FRICTION ON H IN JELLIUM FROM A NEWNS-ANDERSON LEVEL

Conventions and model

I write the friction force on the proton as −mηv, so it dissipates the power mηv². The electrons are independent, spin-unpolarised and at T = 0. The H level |a⟩ has energy ε_a and couples to band states |k⟩ through V_k. I define

Δ = π Σ_k |V_k|² δ(ε − ε_k)

and take it independent of energy (wide band), with no level shift. The retarded level propagator is then G(ε) = 1/(ε − ε_a + iΔ).

The host is jellium of density n = 3/(4πr_s³), counting both spins, with k_F = (3π²n)^(1/3). I treat two model jellia with assumed r_s = 2.07 a₀ ("Al-like") and r_s = 3.93 a₀ ("Na-like"). The names are labels, and the results belong to the models. The level couples to s waves centred on the proton, so δ_0 is the one nonzero phase shift. The H mass is 1.008 amu.

Attempt 1: WRONG, kept for the record

I start from two relations, both proved in the mended derivation:

mη = (4πħn/k_F) Σ_l (l+1) sin²(δ_l − δ_(l+1)),
sin²δ_0 = πΔρ_a(E_F).

With s scattering alone the sum reduces to sin²δ_0, hence

mη = (4πħn/k_F) πΔρ_a(E_F).

The golden-rule width of the level is Γ = 2Δ. I put this width into the Lorentzian:

ρ_a(ε) = (1/π) Γ/[(ε − ε_a)² + Γ²].   [wrong]

One proton must be screened by one electron, half of it in each spin. A symmetric level is half full when ε_a = E_F. There my formula gives ρ_a(E_F) = 1/(πΓ) = 1/(2πΔ), so πΔρ_a = 1/2 and

mη = 2πħn/k_F.   [wrong]

Wrong values:
Al-like: η = 4.10 × 10¹² s⁻¹
Na-like: η = 1.14 × 10¹² s⁻¹

The symptom

The Friedel sum rule for two spins and an s phase shift reads 2δ_0/π = 1, so δ_0 = π/2 and sin²δ_0 = 1. My attempt has sin²δ_0 = 1/2. That means δ_0 = π/4 or 3π/4, and a screening charge of 1/2 or 3/2 electron. Neither neutralises the proton, although I had placed the level at E_F precisely to neutralise it.

Normalisation does not reveal the fault. A Lorentzian integrates to 1 for any positive width parameter, so the wrong ρ_a still holds one state per spin.

The faulty line

The fault is the Lorentzian marked [wrong]. From the propagator,

ρ_a(ε) = −(1/π) Im G(ε) = (1/π) Δ/[(ε − ε_a)² + Δ²].

This falls to half its maximum at |ε − ε_a| = Δ. Thus Δ is the half-width at half maximum and Γ = 2Δ is the full width. Written with the full width, the same density is

ρ_a(ε) = (1/2π) Γ/[(ε − ε_a)² + Γ²/4].

I had used the full width in the place of the half-width, while the factor Δ in πΔρ_a kept its proper meaning.

Mended derivation

Step 1: a level that moves in energy. Let ε_a depend on the proton position z at constant Δ, and let z oscillate as A cos ωt about a fixed point. The perturbation is A(dε_a/dz)|a⟩⟨a| cos ωt, and its absorbing part has half this amplitude. At T = 0 the electrons that can absorb ħω come from a window of width ħω below E_F. For small A, and ħω so small that ρ_a is constant across the window, the golden rule gives for one spin

P = ħω · (2π/ħ) · (A²/4)(dε_a/dz)² · ρ_a(E_F)² ħω
  = (πħ/2) A²ω² (dε_a/dz)² ρ_a(E_F)².

The mean of mηv² is mηA²ω²/2. Equating the two,

mη = πħ (dε_a/dz)² ρ_a(E_F)²   per spin.

Step 2: the phase shift. The level occupation per spin is the integral of ρ_a up to E_F:

n_a = 1/2 + (1/π) arctan[(E_F − ε_a)/Δ] = δ_F/π,
δ_F = π/2 + arctan[(E_F − ε_a)/Δ].

Differentiation gives dδ_F/dz = −πρ_a(E_F) dε_a/dz, and therefore

mη = (ħ/π)(dδ_F/dz)²   per spin.

Also, sin²δ_F = Δ²/[(E_F − ε_a)² + Δ²] = πΔρ_a(E_F), which is the second relation used in the attempt.

Step 3: several channels. In uniform jellium dε_a/dz = 0, yet the coupling V_k travels with the proton. I therefore need the golden rule for a general ∂H/∂z. With energy-normalised scattering states at E_F it reads

mη = πħ Σ_αβ |⟨α|∂H/∂z|β⟩|²   per spin.

I choose incoming-wave states ψ⁻ for α and outgoing-wave states ψ⁺ for β. The distorted-wave Born formula gives the first-order change of the on-shell scattering matrix,

dS/dz = −2πi ⟨ψ⁻|∂H/∂z|ψ⁺⟩,

so that

mη = (ħ/4π) Tr[(dS/dz)†(dS/dz)]   per spin.

For one channel S = exp(2iδ_F), the trace is 4(dδ_F/dz)², and step 2 returns.

Step 4: rigid translation in jellium. Moving the scatterer by z turns S into exp(−ik_z z) S exp(ik_z z), hence dS/dz = −i[k_z, S]. On the Fermi sphere k_z = k_F cos θ, which connects l with l+1 at equal m. The squared elements of cos θ, summed over m from −l to l, are

Σ_m [(l+1)² − m²]/[(2l+1)(2l+3)] = (l+1)/3.

Each connected pair enters the trace twice, and |exp(2iδ_l) − exp(2iδ_(l+1))|² = 4 sin²(δ_l − δ_(l+1)). So

Tr[(dS/dz)†(dS/dz)] = (8k_F²/3) Σ_l (l+1) sin²(δ_l − δ_(l+1)).

Two spins give mη = (4ħk_F²/3π) Σ_l (l+1) sin²(δ_l − δ_(l+1)). With n = k_F³/(3π²) this becomes

mη = (4πħn/k_F) Σ_l (l+1) sin²(δ_l − δ_(l+1)).

The spin factor is already inside n.

Step 5: a second route to the prefactor. In the frame of a slow proton the Fermi sphere is displaced, with δf = −ħk·v δ(ε − E_F). Electrons arrive with speed ħk_F/m_e and hand over forward momentum through the transport cross-section σ_tr. Integrating over the sphere, where cos²θ averages to 1/3, gives the force −nħk_F σ_tr v. The partial-wave sum

σ_tr = (4π/k_F²) Σ_l (l+1) sin²(δ_l − δ_(l+1))

then reproduces step 4.

Step 6: H in the two jellia. The sum rule sets δ_0 = π/2 and the other phase shifts are zero by premise. The sum equals 1, and

mη = 4πħn/k_F = 4ħk_F²/(3π).

Δ has dropped out. Since k_F is proportional to 1/r_s, η is proportional to 1/r_s².

Mended values:
Al-like: mη = 1.37 × 10⁻¹⁴ kg s⁻¹, η = 8.21 × 10¹² s⁻¹
Na-like: mη = 3.81 × 10⁻¹⁵ kg s⁻¹, η = 2.28 × 10¹² s⁻¹

Size of the error

In both jellia the slip halves the friction, because ρ_a enters once, through sin²δ_0 = πΔρ_a. In the moving-level formula of step 1 it enters squared. At ε_a = E_F the right result there is ħ(dε_a/dz)²/(πΔ²) per spin, and the slip returns a quarter of it.

Away from resonance I set y = (E_F − ε_a)/Δ. Then

ρ_a(wrong)/ρ_a(right) = 2(1 + y²)/(4 + y²).

The ratio is 1/2 at y = 0, passes through 1 at y² = 2 and tends to 2 for large |y|. The slip can thus lower the friction, leave it unchanged or raise it. A comparison made at y² = 2 would miss it.

y runs from −5 to 5 in the plot of πΔρ_a(E_F), with the same Δ in the right and the wrong Lorentzian. The wrong curve has half the right height at y = 0, crosses the right one at y = ±1.41 and lies above it farther out.

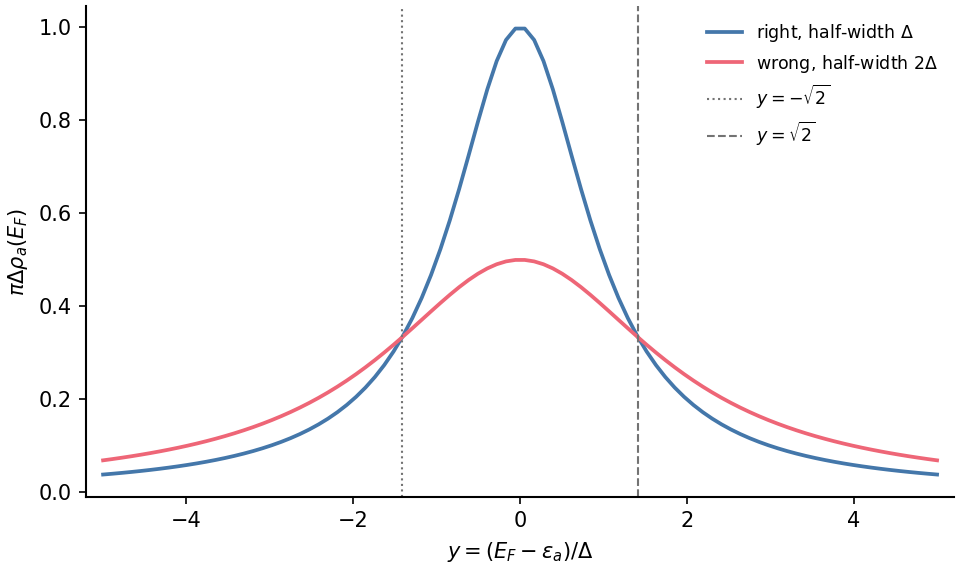

What the error does to a hopping rate

Uniform jellium has no barrier, so I add a model one: a parabolic barrier with assumed frequency ω_b = 10¹⁴ s⁻¹ and assumed phonon friction η_ph = 2 × 10¹² s⁻¹. The proton moves classically in the spatial-diffusion regime. I use the T = 0 jellium value for the electronic friction η_e at the barrier top.

Both baths are taken as independent and memoryless. Their drag forces add, and so do their noise strengths, hence η = η_e + η_ph. Near the top the mean motion obeys

d²x/dt² + η dx/dt − ω_b² x = 0.

A growing solution exp(λt) requires λ² + ηλ − ω_b² = 0. The Kramers factor κ = λ/ω_b, which multiplies the transition-state rate, is the positive root:

κ = √[1 + (η/2ω_b)²] − η/(2ω_b).

Al-like: κ = 0.9503, with the slip 0.9699
Na-like: κ = 0.9788, with the slip 0.9844

The slip raises the model rate by 2.1 % in the Al-like case and by 0.57 % in the Na-like case. A factor of two in η_e shrinks to these percentages because here η/(2ω_b) is below one tenth. To first order in that ratio κ = 1 − η/(2ω_b), so the slip changes κ by η_e/(4ω_b). The rate therefore conceals an error that the screening charge exposes at once.